**At the radial equation: the premises.** A particle of mass $m$ moves in a central potential with zero angular momentum. Its wave function is $u(r)/r$, and in units with $\hbar^2/2m=1$

$$-\frac{d^2u}{dr^2}+Vu=Eu,\qquad V(r)=A(A-a)\,\mathrm{csch}^2(ar)-2B\coth(ar),\qquad r>0. \tag{1}$$

This is the Eckart potential, taken with $a>0$, $A\ge a$ and $B>0$. Its singular terms at the origin are $A(A-a)/(ar)^2$ and $-2B/(ar)$, so two independent solutions begin as $r^{A/a}$ and $r^{1-A/a}$. The boundary condition $u(0)=0$ keeps the first. At large distance $V$ tends to $-2B$, and a bound level means an energy below $-2B$ at which that solution is square integrable. The general statement, derived below first for two levels and then for all, is that the bound levels are

$$E_n=-(A+na)^2-\frac{B^2}{(A+na)^2},\qquad n=0,1,2,\dots,\qquad (A+na)^2<B. \tag{2}$$

**At the passage to Manning–Rosen: the zero of energy moves.** Define a length $b$ and two pure numbers by $a=1/(2b)$, $\alpha=A/a$ and $\beta=B/a^2$, so that $\alpha\ge1$ and $\beta>0$. Introduce the variables

$$x=\frac rb,\qquad z=e^{-x},\qquad w=1-z,\qquad y=\frac zw=\frac1{e^{x}-1}.$$

Then $\coth(ar)=1+2y$ and $\mathrm{csch}^2(ar)=4y(1+y)$. Substitution in (1) gives

$$U\equiv V+2B=\frac{\alpha(\alpha-1)\,y(1+y)-\beta y}{b^2}=\frac{\alpha(\alpha-1)\,y^2-A'y}{b^2},\qquad A'=\beta-\alpha(\alpha-1). \tag{3}$$

The last form of $U$ is the Manning–Rosen potential, and $A'$ is its strength (the prime is a label). The strength differs from $\beta$ because the $\mathrm{csch}^2$ term contains a part linear in $y$. Since $U$ vanishes at infinity, its levels are $\varepsilon=E+2B$. A bound level is written $\varepsilon=-\kappa^2/b^2$ with $\kappa>0$.

**At the trial function: fix the energy and ask for the strength.** With these definitions, (1) divided by $y$ becomes

$$Lu=\beta u,\qquad L=\frac1y\left[-\frac{d^2}{dx^2}+\alpha(\alpha-1)\,y(1+y)+\kappa^2\right]. \tag{4}$$

The eigenvalues of $L$ are the values of $\beta$ for which the prescribed energy is a level. At large $x$ the decaying solution goes as $z^\kappa$, and at small $x$, where $w\simeq x$, the allowed solution goes as $w^\alpha$. Take as basis these two factors times powers of $w$:

$$f_k=z^\kappa w^{\alpha+k},\qquad k=0,1,2,\dots$$

Write $s=\alpha+k$ for the moment. From $dz/dx=-z$ and $dw/dx=z$ follow $df_k/dx=(sy-\kappa)f_k$ and $dy/dx=-y(1+y)$. A second differentiation gives

$$\frac{d^2f_k}{dx^2}=\left[\kappa^2+s(s-1)\,y(1+y)-s(s+2\kappa)\,y\right]f_k .$$

In $Lf_k$ the terms in $\kappa^2$ cancel. The factor $1+y=1/w$ lowers $k$ by one, and $s(s-1)-\alpha(\alpha-1)=k(k+2\alpha-1)$. Therefore

$$Lf_k=d_kf_k-k(k+2\alpha-1)\,f_{k-1},\qquad d_k=(\alpha+k)(\alpha+k+2\kappa). \tag{5}$$

No $f_{k+1}$ appears, and for $k=0$ the coefficient of $f_{k-1}$ is zero. The functions $f_0,\dots,f_n$ thus span a space that $L$ maps into itself, and cutting the basis off at $f_n$ discards no term of the equation.

**At the smallest model: two basis functions.** The single function $f_0$ has no node, so the smallest of these spaces that can hold an excited state is spanned by $f_0$ and $f_1$. For $u=c_0f_0+c_1f_1$, equations (4) and (5) read

$$\begin{pmatrix}\alpha(\alpha+2\kappa)&-2\alpha\\0&(\alpha+1)(\alpha+1+2\kappa)\end{pmatrix}\begin{pmatrix}c_0\\c_1\end{pmatrix}=\beta\begin{pmatrix}c_0\\c_1\end{pmatrix}. \tag{6}$$

The matrix is triangular, so its eigenvalues are its diagonal entries. In a given well $\beta$ is fixed, and each of the conditions $\beta=d_0$ and $\beta=d_1$ is a linear equation for $\kappa$:

$$\kappa_0=\frac{\beta-\alpha^2}{2\alpha},\qquad \kappa_1=\frac{\beta-(\alpha+1)^2}{2(\alpha+1)}. \tag{7}$$

The first eigenvector has $c_1=0$. For the second, the upper row of (6) gives $c_1/c_0=-(d_1-d_0)/(2\alpha)$, with $d_1-d_0=2\alpha+2\kappa_1+1$. The unnormalised states are

$$u_0=z^{\kappa_0}w^\alpha,\qquad u_1=z^{\kappa_1}w^\alpha\left[1-\frac{2\alpha+2\kappa_1+1}{2\alpha}\,w\right]. \tag{8}$$

The state $u_0$ is bound when $\beta>\alpha^2$, and $u_1$ is bound when $\beta>(\alpha+1)^2$. In the latter case the bracket falls from 1 at $w=0$ to a negative value at $w=1$, so $u_1$ has one node, at

$$x_{\rm node}=\ln\frac{2\alpha+2\kappa_1+1}{2\kappa_1+1}.$$

**At the unsymmetric matrix: the states are still orthogonal.** The two states come from (6) at two different values of $\kappa$, and their overlap is an integral over $x$. Euler's beta integral $I(\sigma,\tau)=\int_0^1z^{\sigma-1}(1-z)^{\tau-1}dz$, with $\sigma,\tau>0$, obeys $I(\sigma,\tau+1)=\tau I(\sigma,\tau)/(\sigma+\tau)$. With $|dx|=dz/z$, the overlap of two bound states (8) is

$$\int_0^\infty u_0u_1\,dx=I(\kappa_0+\kappa_1,\,2\alpha+1)\left[1-\frac{(2\alpha+2\kappa_1+1)(2\alpha+1)}{2\alpha\,(\kappa_0+\kappa_1+2\alpha+1)}\right].$$

The bracket vanishes when $\alpha^2+2\alpha\kappa_0=(\alpha+1)^2+2(\alpha+1)\kappa_1$. By (7) both sides equal $\beta$, so the overlap is zero.

**At the closed form: a well with two levels, in numbers.** Assume $\alpha$ = 2 and $\beta$ = 15, which give $A'$ = 13. These values satisfy $(\alpha+1)^2<\beta<(\alpha+2)^2$, so (2) lists two levels. The model gives the Eckart energies through $E_n/a^2=-4\kappa_n^2-2\beta$, and the last column evaluates the general statement directly.

| $n$ | $\kappa_n$ from (7) | $b^2\varepsilon_n=-\kappa_n^2$ | $E_n/a^2$ from the model | $E_n/a^2$ from (2) |
|---|---|---|---|---|
| 0 | 2.75 | -7.5625 | -60.25 | -60.25 |
| 1 | 1.00 | -1.0000 | -34.00 | -34.00 |

The last two columns agree, and both levels lie below the limit of the potential, $-2B/a^2$ = -30. The node of $u_1$ is at $r/b$ = 0.847.

**At the closed form: the well and its two states.** The figure shows the potential (3) for $\alpha$ = 2 and $\beta$ = 15, with the unnormalised states (8) magnified by a common factor and drawn about their levels $b^2\varepsilon_0$ = -7.5625 and $b^2\varepsilon_1$ = -1. The state $u_0$ has no node, while $u_1$ changes sign once and, with its smaller $\kappa$, reaches much farther into the tail of the well.

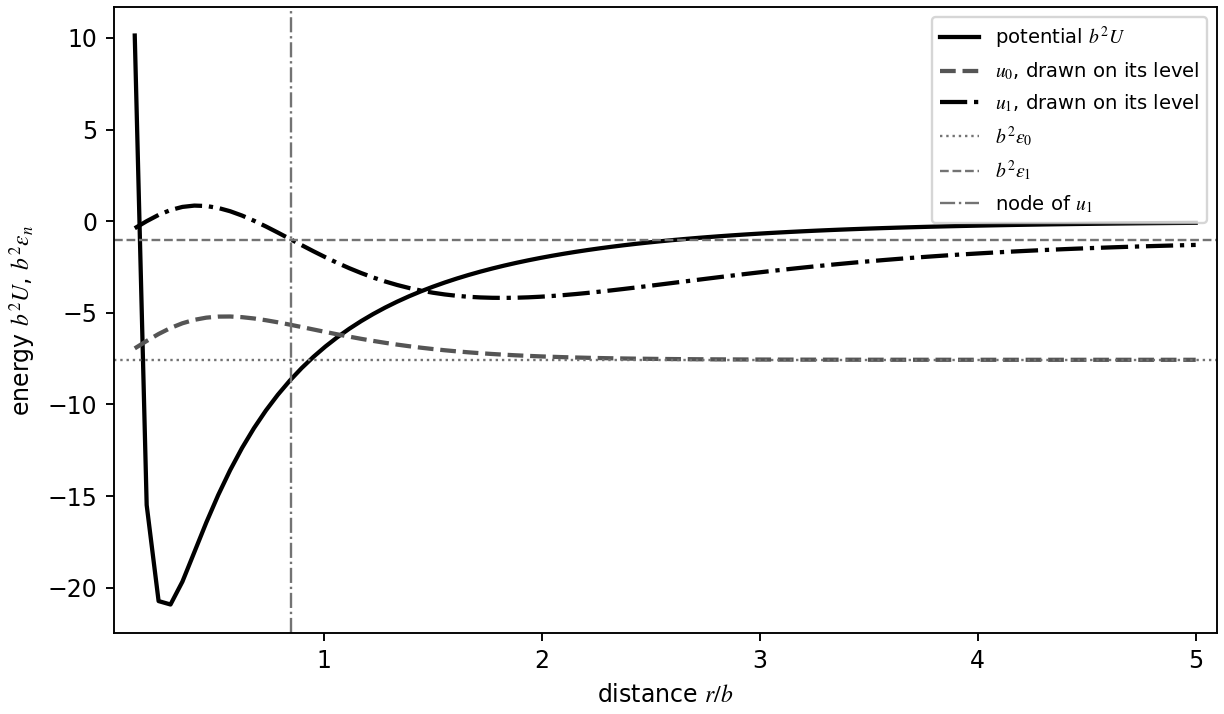

**At the step from two functions to any number.** In the space spanned by $f_0,\dots,f_n$ the matrix of $L$ is again triangular, with diagonal $d_0,\dots,d_n$. Enlarging the basis therefore leaves the earlier eigenvalues unchanged and adds the condition $\beta=d_n$. Its solution is

$$\kappa_n=\frac{\beta-(n+\alpha)^2}{2(n+\alpha)}, \tag{9}$$

which contains (7) and is positive when $(n+\alpha)^2<\beta$. Inserting $\beta=A'+\alpha(\alpha-1)$ turns the numerator into $A'-\alpha-n(n+2\alpha)$. The Manning–Rosen s-wave levels are thus

$$\varepsilon_n=-\frac1{b^2}\left[\frac{A'-\alpha-n(n+2\alpha)}{2(n+\alpha)}\right]^2,\qquad A'>\alpha+n(n+2\alpha). \tag{10}$$

In the Eckart parameters, (9) reads

$$\frac{\kappa_n}{b}=\frac{B}{A+na}-(A+na).$$

The square of this expression has the cross term $-2B$, which cancels the shift in $E_n=-\kappa_n^2/b^2-2B$ and leaves (2). The two spectra are related by $\varepsilon_n=E_n+2B$, and the inequalities in (2) and (10) both state that $\kappa_n>0$.

**At "the series must terminate": no level is missed.** For arbitrary $\kappa>0$, put $u=\sum_k c_kf_k$ with $c_0=1$. Collecting the coefficient of $f_k$ in (4) gives

$$\frac{c_{k+1}}{c_k}=\frac{d_k-\beta}{(k+1)(k+2\alpha)}=\frac{(k+p)(k+q)}{(k+1)(k+2\alpha)},$$

$$p=\alpha+\kappa-\sqrt{\kappa^2+\beta},\qquad q=\alpha+\kappa+\sqrt{\kappa^2+\beta}.$$

This is the ratio of successive coefficients of the hypergeometric series, which converges for $0\le w<1$, that is, at every finite $r$. The solution with $u(0)=0$ is therefore

$$u=z^\kappa w^\alpha\,{}_2F_1(p,q;2\alpha;w).$$

Since $p+q-2\alpha=2\kappa$ is positive, Gauss's limit formula applies:

$$\lim_{w\to1}\,(1-w)^{2\kappa}\,{}_2F_1(p,q;2\alpha;w)=\frac{\Gamma(2\alpha)\,\Gamma(2\kappa)}{\Gamma(p)\,\Gamma(q)}.$$

Unless the right side vanishes, $u$ grows as $z^{-\kappa}=e^{\kappa x}$. Because $q>0$, it vanishes if and only if $p=-n$ with $n=0,1,2,\dots$ That condition gives $(n+\alpha+\kappa)^2=\kappa^2+\beta$, which is (9). Every bound state thus lies in one of the finite spaces and has the form

$$u_n=z^{\kappa_n}w^\alpha\,{}_2F_1(-n,\;n+2\alpha+2\kappa_n;\;2\alpha;\;w). \tag{11}$$

For $n=0$ and $n=1$ this reproduces (8). The number of bound levels is the number of integers $n\ge0$ with $n<\sqrt\beta-\alpha$. In the numerical well $\sqrt\beta-\alpha$ = 1.87, so the two-function model contains its whole bound spectrum.

**At the inequality: the square hides a sign.** If the inequality in (10) is ignored, $n=2$ in the same well gives $b^2\varepsilon_2$ = −0.0156, a negative energy above the two levels of the table. Equation (9), however, gives $\kappa_2$ = −0.125. The algebra of (5) holds for either sign of $\kappa$, so (11) with this value solves the differential equation and vanishes at the origin. Its polynomial factor equals 0.0656 at $w=1$, which is not zero, and the function grows as $e^{|\kappa_2|x}$. It is not square integrable, and this energy is not a level.

**At the Hulthén case: what is held fixed.** For $\alpha=1$, or $A=a$, the $\mathrm{csch}^2$ term is absent and $A'=\beta$. Equations (3) and (10) become the Hulthén potential and its levels:

$$U=-\frac{A'}{b^2\,(e^{r/b}-1)},\qquad \varepsilon_n=-\frac1{b^2}\left[\frac{A'-(n+1)^2}{2(n+1)}\right]^2,\qquad A'>(n+1)^2.$$

This well binds a state when $A'>1$. In (9), $n$ and $\alpha$ enter through their sum, so raising $\alpha$ by one at fixed $\beta$ and $b$ removes the lowest level and keeps the others. By (3), this operation lowers $A'$ by $2\alpha$, with $\alpha$ the value before the step. The Hulthén well with $A'$ = 15 has three levels, at $b^2\varepsilon$ = -49, -7.5625 and -1. The upper two are those of the two-level well above.

**At the molecular reading: from depth and bond length to $\alpha$ and $A'$.** Take a model of a non-rotating molecule of the process gas hydrogen chloride: two point masses of 1.008 amu and 34.97 amu that interact through $U(r)$. The mass $m$ is then the reduced mass, 0.9798 amu. In ordinary units the factor $1/b^2$ in (3) and (10) is replaced by the energy $C=\hbar^2/(2mb^2)$.

For $\alpha>1$ and $A'>0$, $U$ is a parabola in $y$ with its minimum at $y_e=A'/[2\alpha(\alpha-1)]$ and depth $D=CA'^2/[4\alpha(\alpha-1)]$. If the minimum is at the distance $r_e$, these relations invert to

$$y_e=\frac1{e^{r_e/b}-1},\qquad \alpha=\frac12+\sqrt{\frac14+\frac{D}{Cy_e^2}},\qquad A'=\frac{2D}{Cy_e}.$$

Assume $D$ = 4.5 eV, $r_e$ = 1.3 Å and $b$ = 0.6 Å; the numbers that follow belong to this model. They are $C$ = 5.93 meV, $\alpha$ = 213.49, $A'$ = 11739 and $\beta$ = 57105. Since $\sqrt\beta-\alpha$ = 25.47, the model has 26 bound vibrational levels. The first two rows below come from the two-function result (7), and the others from (10).

| $n$ | $\kappa_n$ | $\varepsilon_n=-C\kappa_n^2$ (eV) |
|---|---|---|
| 0 | 26.99 | −4.317 |
| 1 | 25.87 | −3.966 |
| 2 | 24.75 | −3.630 |
| 10 | 16.01 | −1.519 |
| 20 | 5.537 | −0.1817 |
| 25 | 0.473 | −0.00133 |

**At the vibrational spacing: what the two functions give.** With $\nu=n+\alpha$, the levels are $\varepsilon_n=-(C/4)(\beta/\nu-\nu)^2$. The distance between two neighbouring bound levels is

$$\varepsilon_{n+1}-\varepsilon_n=\frac C4\,(2\nu+1)\left[\frac{\beta^2}{\nu^2(\nu+1)^2}-1\right]. \tag{12}$$

Treated as a function of continuous $\nu$, the energy has the second derivative $-(C/2)(1+3\beta^2/\nu^4)$. This is negative, so the spacing decreases with $n$.

For comparison with a harmonic oscillator, write $U=D[(y/y_e-1)^2-1]$. Its curvature at the minimum is $2D(1+y_e)^2/b^2$, which gives the harmonic quantum $\hbar\omega=2(1+y_e)\sqrt{CD}$ = 368.8 meV. The lowest spacing, (12) at $\nu=\alpha$, is 351.9 meV, smaller than $\hbar\omega$ by 16.9 meV. Both levels in this spacing are solutions of (6), so the two-function model gives the fundamental vibrational interval of the well with its anharmonic shift included.